# How geometry spreads the threshold of a staircase-programmed cell

## The problem

A planar floating-gate cell has a tunnel oxide between channel and floating gate, and a high-permittivity interpoly dielectric between floating gate and control gate. A staircase of gate pulses programs an array of such cells. The cells differ slightly in geometry. How far apart do their thresholds end up?

The data describe a model cell, and all its values are assumed.

| Quantity | Mean | Standard deviation |
|---|---|---|
| Tunnel oxide thickness $t$ | 7.5 nm | $s_t$ = 0.10 nm |
| Physical interpoly thickness $d$ | 21 nm | $s_d$ = 0.45 nm |
| Floating-gate width at the tunnel oxide $w_t$ | 16.8 nm | $s_w$ = 0.5 nm |
| Floating-gate width at the interpoly dielectric $w_i$ | 16 nm | 0 |

The assumed ratio of interpoly to tunnel-oxide permittivity is $\kappa=\varepsilon_i/\varepsilon_t=$ 3. The pulse considered has gate voltage $V_G=$ 18 V, and the next one is higher by $V_s=$ 0.5 V. Each cell ends each of these pulses at the same assumed tunnel field $E=$ 1.0 V/nm.

Find:

- **(a)** the mean threshold shift from the neutral state after the pulse;
- **(b)** its standard deviation, and the share of each source of variation;
- **(c)** the mean and standard deviation after the next pulse;
- **(d)** the width deviation $s_w$ that would bring the standard deviation to 250 mV;
- **(e)** the standard deviation if the interpoly film had the same physical thickness and thickness variation, but $\kappa=1$.

**Premises.** Both dielectrics are parallel-plate capacitors without trapped charge. The floating gate is a conductor that couples to the channel and the control gate alone, and its charge is treated as continuous. During the pulse the channel is at 0 V, and potential drops in the silicon and contact potentials are set to zero. The charge present at the end of the pulse is still there at read. The permittivities are equal in all cells, and $t$, $d$ and $w_t$ vary independently.

**Signs.** $E$ is positive when it points from the floating gate to the channel, so electrons tunnel into the floating gate. Its charge $Q$ is then negative in a programmed cell.

## Step 1: From stored charge to threshold shift

**Stop and predict.** Electrons are added to the floating gate. Must the control gate be more positive or less positive to switch the cell on?

More positive. To find by how much, consider the cell at its threshold. The floating gate is then at a certain potential $V^*$, and its lower face carries a certain charge $Q^*$. Both values are the same for the neutral and the programmed state of one cell, because the channel is in the same condition. With interpoly capacitance $C_i$, the total floating-gate charge is

$$Q = Q^* + C_i\,(V^*-V_T).$$

In the neutral state, $0=Q^*+C_i(V^*-V_{T0})$. Subtracting the two equations gives

$$\Delta V_T \equiv V_T-V_{T0} = -\frac{Q}{C_i}.$$

Negative charge raises the threshold, as predicted. The quantity whose spread we seek is $\Delta V_T$. The neutral threshold $V_{T0}$ is a separate term in $V_T$; if it is equal in all cells, $V_T$ has the same spread as $\Delta V_T$.

## Step 2: From the pulse to the stored charge

At the end of the pulse the floating gate is at $Et$. The voltage across the interpoly dielectric is therefore $V_i=V_G-Et$. Adding the charges on the two faces of the floating gate gives

$$Q=C_t\,Et-C_i\,V_i .$$

**Stop and predict.** Divide by $C_i$. Which geometric quantities will survive in $C_t/C_i$?

Define the equivalent interpoly thickness by $u=d/\kappa$, with the tunnel oxide as the reference dielectric. Let $A_t$ and $A_i$ be the tunnel and interpoly areas, and let $r=A_t/A_i$. Then

$$C_t=\frac{\varepsilon_t A_t}{t},\qquad C_i=\frac{\varepsilon_t A_i}{u},\qquad \frac{C_t}{C_i}=\frac{ru}{t}.$$

The permittivity cancels, and so does the absolute size of the cell. The charge equation becomes

$$\frac{Q}{C_i}=E\,ur-(V_G-Et),$$

and with Step 1

$$\boxed{\Delta V_T=V_G-E\,(t+ur)}$$

Read it as a voltage budget. The part $E(t+ur)$ of the gate voltage sustains the tunnel field, and the rest appears as threshold shift. A thicker layer or a larger area ratio takes more from the budget and leaves a lower threshold.

## Step 3: The mean shift

The two faces of the floating gate have the same length along the channel. That length cancels in the area ratio, so $r=w_t/w_i$. The mean values are

$$u=\frac{21\ \mathrm{nm}}{3}=7\ \mathrm{nm},\qquad r=\frac{16.8\ \mathrm{nm}}{16\ \mathrm{nm}}=1.05.$$

Since $u$ and $r$ vary independently, the mean of their product is the product of their means. The two parts of the voltage budget are

- tunnel oxide: $Et=$ 1.0 V/nm × 7.5 nm = 7.50 V;
- interpoly term: $Eur=$ 1.0 V/nm × 7 nm × 1.05 = 7.35 V.

**Answer (a).** The mean shift is 18 V − 7.50 V − 7.35 V = **3.15 V**.

## Step 4: The variance

From here on, $t$, $u$ and $r$ denote mean values, and a particular cell has $t+\delta t$, $u+\delta u$ and $r+\delta r$. Its threshold shift differs from the mean by

$$\delta V=-E\,(\delta t+r\,\delta u+u\,\delta r+\delta u\,\delta r).$$

**Stop and predict.** Square this and average over the cells. Which cross terms remain?

None. Each cross term contains at least one deviation to the first power. Independence lets its average be factored out, and that average is zero. For example, $\langle \delta u\cdot\delta u\,\delta r\rangle=\langle\delta u^2\rangle\langle\delta r\rangle=0$. The four squares remain:

$$\boxed{\sigma^2=E^2\left[s_t^2+r^2s_u^2+u^2s_r^2+s_u^2s_r^2\right]}$$

No Gaussian distribution was needed, just independence and finite variances. Dropping the last term, which is of fourth order in the deviations, gives the first-order propagation formula

$$\sigma^2\simeq E^2\left[s_t^2+r^2s_u^2+u^2s_r^2\right].$$

## Step 5: The spread in numbers

The deviations of $u$ and $r$ follow by scaling, since $\kappa$ and $w_i$ are the same in all cells:

$$s_u=\frac{s_d}{\kappa}=\frac{0.45\ \mathrm{nm}}{3}=0.150\ \mathrm{nm},\qquad s_r=\frac{s_w}{w_i}=\frac{0.5\ \mathrm{nm}}{16\ \mathrm{nm}}=0.0312.$$

**Stop and predict.** Which source will dominate: tunnel oxide thickness, interpoly thickness or area ratio? Compare $s_t$, $r s_u$ and $u s_r$, which are all lengths, before you look at the table.

| Source | Expression | Deviation (mV) | Share of variance (%) |
|---|---|---|---|
| Tunnel oxide thickness | $E s_t$ | 100 | 12.1 |
| Interpoly thickness | $E r s_u$ | 158 | 30.0 |
| Area ratio | $E u s_r$ | 219 | 57.9 |
| Product term | $E s_u s_r$ | 4.69 | 0.0266 |

The area ratio leads. Its small deviation is multiplied by the whole equivalent thickness $u$, so a mean value of $r$ near 1 does not remove its effect.

The deviations add in squares:

$$\sigma=\sqrt{(100)^2+(158)^2+(219)^2+(4.69)^2}\ \mathrm{mV}.$$

**Answer (b).** The standard deviation is **288 mV**, with the shares listed in the table. Leaving out the product term would lower it by 0.038 mV.

### Check it with eight cells

Replace the array by eight equally likely cells, with $\delta t=\pm s_t$, $\delta u=\pm s_u$ and $\delta r=\pm s_r$ in all combinations. These deviations are independent and have the required means and variances. The variance formula must therefore hold for them as well.

The cell with three plus signs has a shift of 2.67 V, and the one with three minus signs has 3.62 V. Averaging the squared deviations of all eight cells and taking the root gives 288 mV, in agreement with answer (b).

**Stop and predict.** Is the mean of those two extreme shifts equal to the mean shift of the array?

No. The linear terms change sign between the two cells, but $\delta u\,\delta r$ is positive in both. The mean of the pair thus lies below the array mean by $E s_u s_r=$ 4.69 mV.

## Step 6: One more pulse

**Stop and predict.** The next pulse raises $V_G$ by 0.5 V. Will the distribution become wider, become narrower or keep its width?

The gate voltage is common to all cells, and each cell returns to the same $E$. In $\Delta V_T=V_G-E(t+ur)$, the geometric term of each cell is unchanged. The whole distribution moves up by $V_s$.

**Answer (c).** The mean becomes 3.15 V + 0.5 V = **3.65 V**, and the standard deviation remains **288 mV**.

## Step 7: A tolerance for the width

Let the target be $\sigma^*=$ 250 mV. First test whether width control alone can reach it. With $s_r=0$, the remaining standard deviation is

$$E\sqrt{s_t^2+r^2s_u^2}=187\ \mathrm{mV},$$

which is below the target, so a solution exists.

**Stop and predict.** Solve the full variance formula for $s_r$. What multiplies $s_r^2$?

The factor is $u^2+s_u^2$, because the product term also contains $s_r^2$. Hence

$$s_r=\sqrt{\frac{(\sigma^*/E)^2-s_t^2-r^2s_u^2}{u^2+s_u^2}}=0.0238,\qquad s_w=w_i\,s_r .$$

**Answer (d).** The width deviation must fall from 0.5 nm to 16 nm × 0.0238 = **0.380 nm**.

## Step 8: What the permittivity ratio does

Insert $u=d/\kappa$ and $s_u=s_d/\kappa$ into the variance:

$$\sigma^2=E^2\left[s_t^2+\frac{r^2s_d^2+d^2s_r^2+s_d^2s_r^2}{\kappa^2}\right].$$

**Stop and predict.** Which part of the spread changes when $\kappa$ falls to 1?

The tunnel-oxide part stays. The interpoly and area-ratio parts, taken as voltages, grow by the factor 3, at fixed $E$, $d$, $s_d$ and $s_r$.

The total standard deviation falls steeply at small $\kappa$ and then flattens, because the tunnel-oxide part stays constant. The curves show $\sigma$ and its three largest parts against $\kappa$, with $E=$ 1.0 V/nm, $d=$ 21 nm and all other geometric data held at the values of the model cell. The area ratio is the largest source up to $\kappa=$ 6.56, and beyond that the tunnel oxide thickness leads.

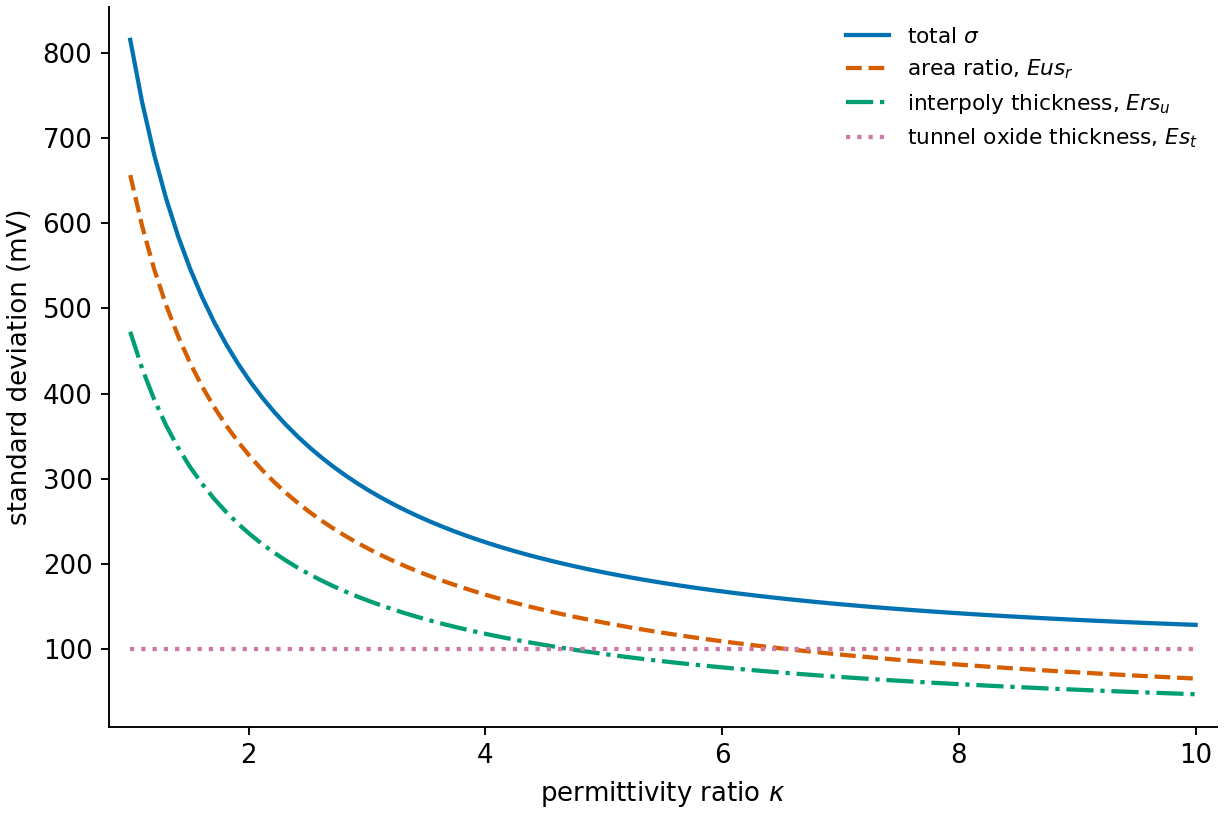

**Answer (e).** With $\kappa=1$ the standard deviation is **815 mV**, compared with 288 mV for the high-permittivity film. To keep the same mean shift, the gate voltage would also have to rise by $Er(d-d/\kappa)$, evaluated with the original $\kappa=$ 3, which is 14.7 V.